# Scaling of the collective emission rate

Let $N$ identical two-level atoms start fully excited and decay with equal pair rates, each equal to the single-atom rate $\Gamma$. In this ideal model the atoms stay in symmetric states, labelled by the number $n$ of photons already emitted. The next photon is emitted at the rate $r_n$. Compare the tops of the dark blue and light blue curves in panel (a): 2.5 times as many atoms give a maximum about six times as high.

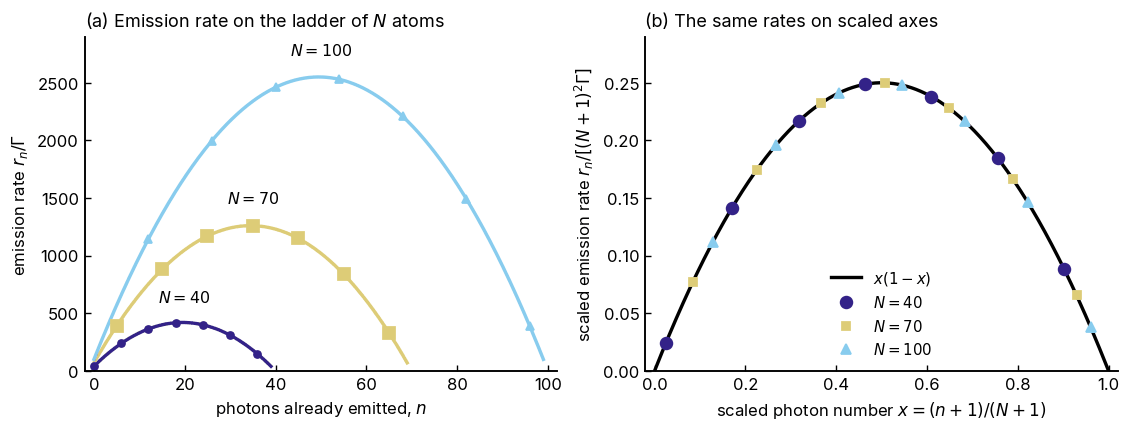

In panel (b) the points for all three atom numbers fall on one curve. It can therefore serve for a sample that is not drawn.

**A new case.** At what stage do $N=199$ atoms emit at the rate $6400\,\Gamma$? Divided by $(N+1)^2\Gamma=200^2\,\Gamma$, this is a scaled rate of 0.16. Follow a horizontal line at that height in panel (b), just above the 0.15 mark. It cuts the black curve twice, at $x=0.2$ and at $x=0.8$. Since $n+1=200x$, the sample passes through this rate after 39 photons and again after 159.

At the first crossing 160 atoms are still excited, at the second only 40. The total rate is the same with a quarter of the excited atoms, so each now contributes four times as much.

The mirror symmetry of the curve shows how this comes about. The rate is a product of two factors, the $N-n$ excited atoms and a collective enhancement $n+1$ of the emission from each:

$$r_n=\Gamma(N-n)(n+1)=\Gamma(N+1)^2\,x(1-x).$$

Reflection about $x=\tfrac12$ exchanges them: 160 atoms enhanced 40 times become 40 atoms enhanced 160 times. The collapse is exact at every $N$, because the scale is $N+1$ and not $N$.

In a dense sample, unequal exchange couplings between the atoms can carry them out of the symmetric states. At the same $n$, the rate then drops below the parabola.